# Contrast factorisation and the Babinet principle

## Conventions and statement

A plane wave of wavelength $\lambda$ scatters elastically from a cube of side $L$ and volume $V_s=L^3$, centred on the origin. The scattering vector is $\mathbf q=\mathbf k_f-\mathbf k_i$, the final minus the incident wave vector. Its length is $q=(4\pi/\lambda)\sin\theta$, where $2\theta$ is the scattering angle.

A point scatterer of scattering length $b$ at position $\mathbf r$ adds to the far field a wave proportional to $b\,e^{-i\mathbf q\cdot\mathbf r}$. We take every scatterer to be driven by the unattenuated incident wave (first Born approximation) and add the waves coherently over the cube. With the scatterers replaced by a scattering length density $\rho(\mathbf r)$, the amplitude and the differential cross-section per unit sample volume are

$$A(\mathbf q)=\int_{V_s}\rho(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r,\qquad I(\mathbf q)\equiv\frac{d\Sigma}{d\Omega}=\frac{|A(\mathbf q)|^2}{V_s}.\tag{1}$$

For X-rays we treat the electrons as free Thomson scatterers and set the polarisation factor to one, its forward value. For neutrons we keep the coherent nuclear scattering lengths $b_i$, taken as real numbers of either sign. The densities are then

$$\rho_X=r_e n_e,\qquad r_e=\frac{e^2}{4\pi\varepsilon_0m_ec^2},\qquad \rho_N=\frac{1}{V_0}\sum_{i\in V_0}b_i.\tag{2}$$

Here $n_e$ is the electron number density, $r_e$ = 2.82 fm is the classical electron radius, and the sum runs over the nuclei in a representative volume $V_0$ of one phase.

In a **two-phase medium**, $\rho$ has the constant value $\rho_1$ in phase 1 (the pores) and $\rho_2$ in phase 2 (the matrix), with a sharp interface between them. Phase 1 has volume fraction $\phi$. The contrast is $\Delta\rho=\rho_1-\rho_2$, and the mean density is $\bar\rho=\phi\rho_1+(1-\phi)\rho_2$. We derive three statements.

1. **Contrast factorisation.** Apart from a forward term set by the outline of the sample, $I(\mathbf q)=(\Delta\rho)^2G(\mathbf q)$, where $G$ depends on the geometry of the phases and not on $\rho_1$ or $\rho_2$.
2. **Babinet principle.** This intensity is unchanged when the two phases are exchanged.
3. **Dilute limit.** Let identical, equally oriented pores or particles of volume $V_p$ be placed at random, either without overlap and with otherwise uniformly distributed pair separations, or uniformly and independently with overlaps allowed. Then, to first order in $\phi$,

$$I_0=\phi\,V_p\,(\Delta\rho)^2.\tag{3}$$

The symbol $I_0$ means the limit $q\to0$ of the intensity without its forward term, averaged over the placements. This limit is taken after $L\to\infty$.

## Route A: Fourier amplitudes of one sample

### Splitting the amplitude

Let the indicator $\chi(\mathbf r)$ equal 1 in phase 1 and 0 in phase 2. Inside the cube,

$$\rho(\mathbf r)=\rho_2+\Delta\rho\,\chi(\mathbf r).$$

The amplitude in (1) is linear in $\rho$, so

$$A(\mathbf q)=\rho_2W(\mathbf q)+\Delta\rho\,\tilde\chi(\mathbf q),\qquad \tilde\chi(\mathbf q)=\int_{V_s}\chi(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r.\tag{4}$$

The function $W$ is the transform of the full cube. It separates into three one-dimensional integrals:

$$W(\mathbf q)=\int_{V_s}e^{-i\mathbf q\cdot\mathbf r}\,d^3r=V_s\prod_{j=x,y,z}\frac{\sin(q_jL/2)}{q_jL/2}.$$

Consider the grid $\mathbf q=2\pi\mathbf m/L$, where $\mathbf m$ is a triple of integers. These wave vectors label the Fourier series of a function on the cube, so the amplitudes on the grid determine $\rho$. If $\mathbf m\ne\mathbf 0$, at least one factor of $W$ vanishes. At every nonzero grid point, therefore,

$$A(\mathbf q)=\Delta\rho\,\tilde\chi(\mathbf q),\qquad I(\mathbf q)=(\Delta\rho)^2\,\frac{|\tilde\chi(\mathbf q)|^2}{V_s}.\tag{5}$$

This is statement 1, with $G=|\tilde\chi|^2/V_s$. The grid spacing $2\pi/L$ tends to zero as the sample grows.

### Exchanging the phases

Exchanging the phases replaces $\chi$ by $1-\chi$. The new density is $\rho'=\rho_1+\rho_2-\rho$, and its amplitude is

$$A'(\mathbf q)=(\rho_1+\rho_2)\,W(\mathbf q)-A(\mathbf q).$$

At nonzero grid points $W=0$, so $A'=-A$ and $I'=I$. This is statement 2: the exchange reverses the sign of the amplitude and preserves its modulus.

At a general $\mathbf q$, since $W$ is real,

$$I'-I=\frac{(\rho_1+\rho_2)\,W}{V_s}\Big[(\rho_1+\rho_2)\,W-2\,\mathrm{Re}\,A\Big].\tag{6}$$

The difference carries the outline factor $W$. At $\mathbf q=\mathbf 0$ we have $W=V_s$ and $A=V_s\bar\rho$, and (6) becomes $V_s(\rho_1^2-\rho_2^2)(1-2\phi)$. The origin must therefore be excluded from statement 2.

### Summing over the grid

Parseval's theorem and the identity $\chi^2=\chi$ give $\sum_{\mathbf q}|\tilde\chi|^2=V_s\int\chi\,d^3r=\phi V_s^2$. The origin contributes $\phi^2V_s^2$. Subtracting it and using (5) gives

$$\frac{1}{V_s}\sum_{\mathbf q\ne\mathbf 0}I(\mathbf q)=(\Delta\rho)^2\,\phi(1-\phi).\tag{7}$$

At known contrast the summed intensity thus fixes $\phi(1-\phi)$, which leaves the choice between $\phi$ and $1-\phi$ open.

### Dilute pores

Let phase 1 consist of $N$ identical, equally oriented, non-overlapping pores at positions $\mathbf R_j$, so that $\phi=NV_p/V_s$. We continue the cube periodically: a pore that crosses one face re-enters at the opposite face, which leaves the phase factors on the grid unchanged. Shifting the integration variable in each pore gives

$$\tilde\chi(\mathbf q)=V_pF(\mathbf q)\sum_{j=1}^Ne^{-i\mathbf q\cdot\mathbf R_j},\qquad F(\mathbf q)=\frac1{V_p}\int_{\rm pore}e^{-i\mathbf q\cdot\mathbf r}\,d^3r,$$

with $F(\mathbf 0)=1$. We insert this in (5) and separate the $N$ diagonal terms of the double sum:

$$I=\phi V_p(\Delta\rho)^2|F|^2S,\qquad S(\mathbf q)=1+\frac1N\sum_{j\ne k}e^{-i\mathbf q\cdot(\mathbf R_j-\mathbf R_k)}.\tag{8}$$

Our premise for a dilute arrangement is that the separation $\mathbf s$ of each pair is uniformly distributed over the cube, apart from the region of volume $V_{\rm ex}$ in which the two pores would overlap. The integral of $e^{-i\mathbf q\cdot\mathbf s}$ over the allowed region equals $W$ minus the integral over the excluded region, and $W=0$ at nonzero grid points. Averaging the $N(N-1)$ cross terms gives

$$\langle S\rangle=1-\frac{N-1}{V_s-V_{\rm ex}}\int_{\rm ex}e^{-i\mathbf q\cdot\mathbf s}\,d^3s.$$

As $L\to\infty$ at fixed $\phi$, the prefactor of the integral tends to $\phi/V_p$. The modulus of the integral is at most $V_{\rm ex}$, and the integral tends to $V_{\rm ex}$ as $q\to0$. Hence

$$I_0=\phi V_p(\Delta\rho)^2\left(1-\phi\,\frac{V_{\rm ex}}{V_p}\right).\tag{9}$$

To first order in $\phi$ this is statement 3. For spheres of radius $a$ the excluded region is a sphere of radius $2a$, so $V_{\rm ex}=8V_p$ and the bracket is $1-8\phi$.

## Route B: two-point probabilities of a random medium

### Counting pairs of points

We start again from (1), now with the cube cut from a statistically homogeneous random medium. Angle brackets denote the ensemble average, and $\phi$ is the probability that a given point lies in phase 1.

Let $P_{\alpha\beta}(\mathbf r)$ be the probability that $\mathbf x$ lies in phase $\alpha$ and $\mathbf x+\mathbf r$ in phase $\beta$. By homogeneity it does not depend on $\mathbf x$. Summing over the phase at either point gives

$$P_{11}+P_{12}=\phi,\qquad P_{11}+P_{21}=\phi,\qquad P_{21}+P_{22}=1-\phi.$$

The first two relations show that $P_{12}=P_{21}$. We call this common value $p(\mathbf r)$, so that $P_{11}=\phi-p$ and $P_{22}=1-\phi-p$. The mean product of the densities at the two points is

$$\langle\rho(\mathbf x)\rho(\mathbf x+\mathbf r)\rangle=\rho_1^2(\phi-p)+2\rho_1\rho_2\,p+\rho_2^2(1-\phi-p).$$

The terms in $p$ combine to $-(\Delta\rho)^2p$. The remaining terms are $\phi\rho_1^2+(1-\phi)\rho_2^2=\bar\rho^2+(\Delta\rho)^2\phi(1-\phi)$. Therefore

$$\langle\rho(\mathbf x)\rho(\mathbf x+\mathbf r)\rangle=\bar\rho^2+(\Delta\rho)^2C(\mathbf r),\qquad C(\mathbf r)=\phi(1-\phi)-p(\mathbf r).\tag{10}$$

A point cannot lie in both phases, so $p(\mathbf 0)=0$ and $C(\mathbf 0)=\phi(1-\phi)$. For two independent points $p=\phi(1-\phi)$ and $C=0$. We assume that correlations decay fast enough for $C$ to be absolutely integrable.

### From pairs to intensity

Write $|A|^2$ as a double integral over $\mathbf x$ and $\mathbf x+\mathbf r$. At fixed $\mathbf r$, the positions $\mathbf x$ for which both points lie in the cube fill a volume $V_s\,w(\mathbf r)$, with $w=\prod_j\max(0,\,1-|r_j|/L)$. Averaging and using (10) gives

$$\langle I(\mathbf q)\rangle=\int w(\mathbf r)\left[\bar\rho^2+(\Delta\rho)^2C(\mathbf r)\right]e^{-i\mathbf q\cdot\mathbf r}\,d^3r.\tag{11}$$

The part containing $\bar\rho^2$ is the forward term. It equals $\bar\rho^2\,T(q_x)T(q_y)T(q_z)$, where

$$T(k)=\int_{-L}^{L}\left(1-\frac{|x|}{L}\right)e^{-ikx}\,dx=\frac{4\sin^2(kL/2)}{k^2L}.$$

The function $T$ is non-negative and has area $2\pi$. Since $T\le4/(k^2L)$, its area in the range $|k|>\epsilon$ is at most $8/(\epsilon L)$ for any $\epsilon>0$. As $L\to\infty$, therefore, $T$ tends to $2\pi\delta(k)$ as a distribution.

In the other part of (11), $0\le w\le1$ and $w\to1$ at every $\mathbf r$. Because $C$ is absolutely integrable, the dominated convergence theorem lets us take the limit under the integral:

$$\langle I(\mathbf q)\rangle\to(2\pi)^3\bar\rho^2\,\delta(\mathbf q)+(\Delta\rho)^2\int C(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r.\tag{12}$$

This is statement 1, with $G$ the Fourier transform of $C$.

### Exchanging the phases

Exchanging the phases turns $\phi$ into $1-\phi$ and $P_{12}$ into $P_{21}$. The product $\phi(1-\phi)$ is unchanged, and so is $p$, because $P_{12}=P_{21}$. By (10), $C$ is unchanged. The exchange thus acts on (12) through the coefficient of $\delta(\mathbf q)$ and leaves the second term as it was, which is statement 2.

### Dilute pores

Place identical, equally oriented pores on the points of a Poisson process of number density $n$, with overlaps allowed. The probability that a region of volume $U$ contains no pore centre is $e^{-nU}$. A point lies in the matrix if a region of volume $V_p$ around it contains no centre, so $1-\phi=e^{-nV_p}$.

Let $K(\mathbf r)$ be the volume shared by a pore and its copy shifted by $\mathbf r$. In terms of the indicator $\chi_p$ of a single pore,

$$K(\mathbf r)=\int\chi_p(\mathbf x)\,\chi_p(\mathbf x+\mathbf r)\,d^3x,\qquad 0\le K\le V_p,\qquad\int K\,d^3r=V_p^2.$$

The last relation follows by integrating over $\mathbf r$ first. Two points both lie in the matrix if the union of their two regions, of volume $2V_p-K$, contains no centre. Hence $P_{22}=(1-\phi)^2e^{nK}$. Putting $p=1-\phi-P_{22}$ into (10) and letting $q\to0$ in the second term of (12) gives

$$C=(1-\phi)^2\left(e^{nK}-1\right),\qquad I_0=(\Delta\rho)^2(1-\phi)^2\int\left(e^{nK}-1\right)d^3r.\tag{13}$$

The exponential is convex, so it lies above its tangent at $K=0$ and below its chord from $K=0$ to $K=V_p$:

$$nK\le e^{nK}-1\le\frac{K}{V_p}\left(e^{nV_p}-1\right).$$

We integrate over $\mathbf r$ and use $nV_p=-\ln(1-\phi)\ge\phi$ on the left and $e^{nV_p}-1=\phi/(1-\phi)$ on the right. The result is

$$(1-\phi)^2\le\frac{I_0}{\phi V_p(\Delta\rho)^2}\le1-\phi.\tag{14}$$

Both bounds tend to one as $\phi\to0$, which proves statement 3.

## What each route assumes

**Both routes** rest on (1): elastic single scattering, no attenuation, far-field detection and coherent addition over the cube. Both use the real densities (2), with incoherent and magnetic neutron scattering left out. Both take two uniform phases with a sharp interface. Neither assumes isotropy, and neither restricts $\phi$ or the pore shape in proving statements 1 and 2.

| Premise | Route A | Route B |
|---|---|---|
| Object | one given arrangement of the phases | a statistically homogeneous ensemble |
| Sample size | any finite cube for statements 1 and 2 | the limit $L\to\infty$ |
| Correlations | no condition for statements 1 and 2 | $C$ absolutely integrable |
| Forward term | removed by choosing nonzero grid points | confined to the origin by the limit |
| Dilute model | no overlaps, pair separations otherwise uniform | independent centres, overlaps allowed |

Route A needs no statistics for (5), so that equation covers ordered pore arrays as well as disordered ones, and it gives the sign of the amplitude. Route B gives the mean intensity as a continuous function of $\mathbf q$, and it shows that two media with the same $C$ and the same contrast have the same mean intensity away from the origin.

The two expressions for $G$ agree. At nonzero grid points one of the factors $T$ vanishes, so comparing (5) with (11) gives $\langle|\tilde\chi|^2\rangle/V_s=\int wC\,e^{-i\mathbf q\cdot\mathbf r}d^3r$, which tends to the $G$ of route B. To first order in $\phi$, (13) reduces to $C=\phi K/V_p$. The transform of $K$ is $V_p^2|F|^2$ by the correlation theorem, so route B reproduces (8) with $S=1$.

The two dilute models differ at the next order. For spheres, route A multiplies (3) by $1-8\phi$, whereas the factor in route B lies between $(1-\phi)^2$ and $1-\phi$. The term of order $\phi^2$ in $I_0$ therefore depends on how the pores are placed.

## Empty and water-filled pores in a model of porous silicon

Let a liquid of density $\rho_f$ fill every pore without changing the geometry. Empty pores have $\rho_1=0$ and filled pores have $\rho_1=\rho_f$. The factor $G$ cancels in the ratio of intensities:

$$\frac{I_{\rm filled}(\mathbf q)}{I_{\rm empty}(\mathbf q)}=\left(1-\frac{\rho_f}{\rho_2}\right)^2.\tag{15}$$

This holds at any porosity and at every $\mathbf q$ where statement 1 applies and $G\ne0$.

All the following parameters are assumed, and the results belong to this model. The silicon matrix has 50 atoms per nm³, each with 14 electrons and a neutron scattering length of 4 fm. The water has 33 molecules per nm³, each with 10 electrons. Its summed neutron scattering length per molecule is −2 fm in the light form and 20 fm in the heavy form. The pores, placed at random as in statement 3, are spheres of radius $a$ = 3 nm at a porosity $\phi$ = 0.01.

The pore volume is then 113 nm³. By (2), the matrix has $\rho_2$ = 1.97 × 10¹¹ cm⁻² for X-rays and 2.00 × 10¹⁰ cm⁻² for neutrons. Equations (2), (3) and (15) give the table.

| Probe | Pore content | $\rho_1$ (cm⁻²) | $I_0$ (cm⁻¹) | Ratio to empty pores |
|---|---|---|---|---|
| X-rays | empty | 0 | 44.0 | 1 |
| X-rays | water | 9.30 × 10¹⁰ | 12.3 | 0.279 |
| Neutrons | empty | 0 | 0.452 | 1 |
| Neutrons | light water | −6.60 × 10⁹ | 0.800 | 1.77 |
| Neutrons | heavy water | 6.60 × 10¹⁰ | 2.39 | 5.29 |

In the model, filling lowers the X-ray intensity and raises the neutron intensity for both forms of water. By statement 2, the same table describes silicon spheres of radius $a$ and volume fraction $\phi$ surrounded by vacuum or by water.

The $I_0$ column is of first order in $\phi$. For non-overlapping pores, (9) multiplies it by 0.920. For Poisson pores, the shared volume consists of two spherical caps, so that $K=V_p\left[1-3r/(4a)+r^3/(16a^3)\right]$ for $r\le2a$ and zero beyond. Integrating (13) then gives the factor 0.987. Either factor cancels in the last column.

Now mix a fraction $x$ of heavy molecules into the light water at fixed number density. The neutron density is $\rho_f=(1-x)\rho_l+x\rho_h$, where $\rho_l$ and $\rho_h$ belong to the light and heavy forms. The ratio (15) vanishes at the match point

$$x_0=\frac{\rho_2-\rho_l}{\rho_h-\rho_l},$$

which is 0.366 in the model. At $x$ = 0.642 the liquid has $\rho_f=2\rho_2$. The contrast is then opposite to that of empty pores, and the intensity is the same.

Inserting the density of the mixture into (15) gives the intensity ratio plotted against $x$, with the matrix and the pore geometry held fixed. For neutrons it is a parabola that falls from 1.77 in light water to zero at $x_0$, returns to the empty-pore level at $x$ = 0.642 and reaches 5.29 in heavy water. The X-ray ratio stays at 0.279, because both forms of water have the same electron density.

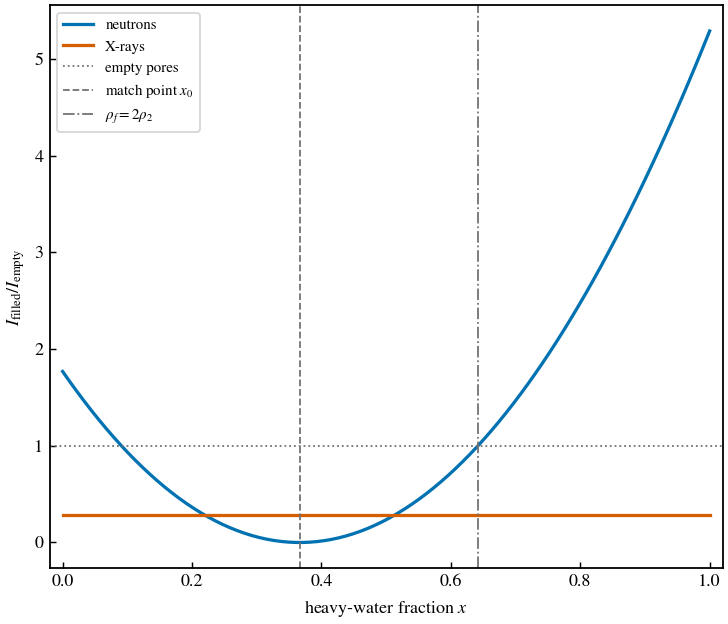

If some pores stay empty, the medium has three phases. With indicators $\chi_f$ for the filled pores and $\chi_e$ for the empty ones, the steps leading to (5) give

$$A(\mathbf q)=(\rho_f-\rho_2)\,\tilde\chi_f(\mathbf q)-\rho_2\,\tilde\chi_e(\mathbf q)$$

at nonzero grid points. At the match point the first term vanishes, and the remaining intensity, $\rho_2^2|\tilde\chi_e|^2/V_s$, is that of the empty pores in an otherwise uniform matrix.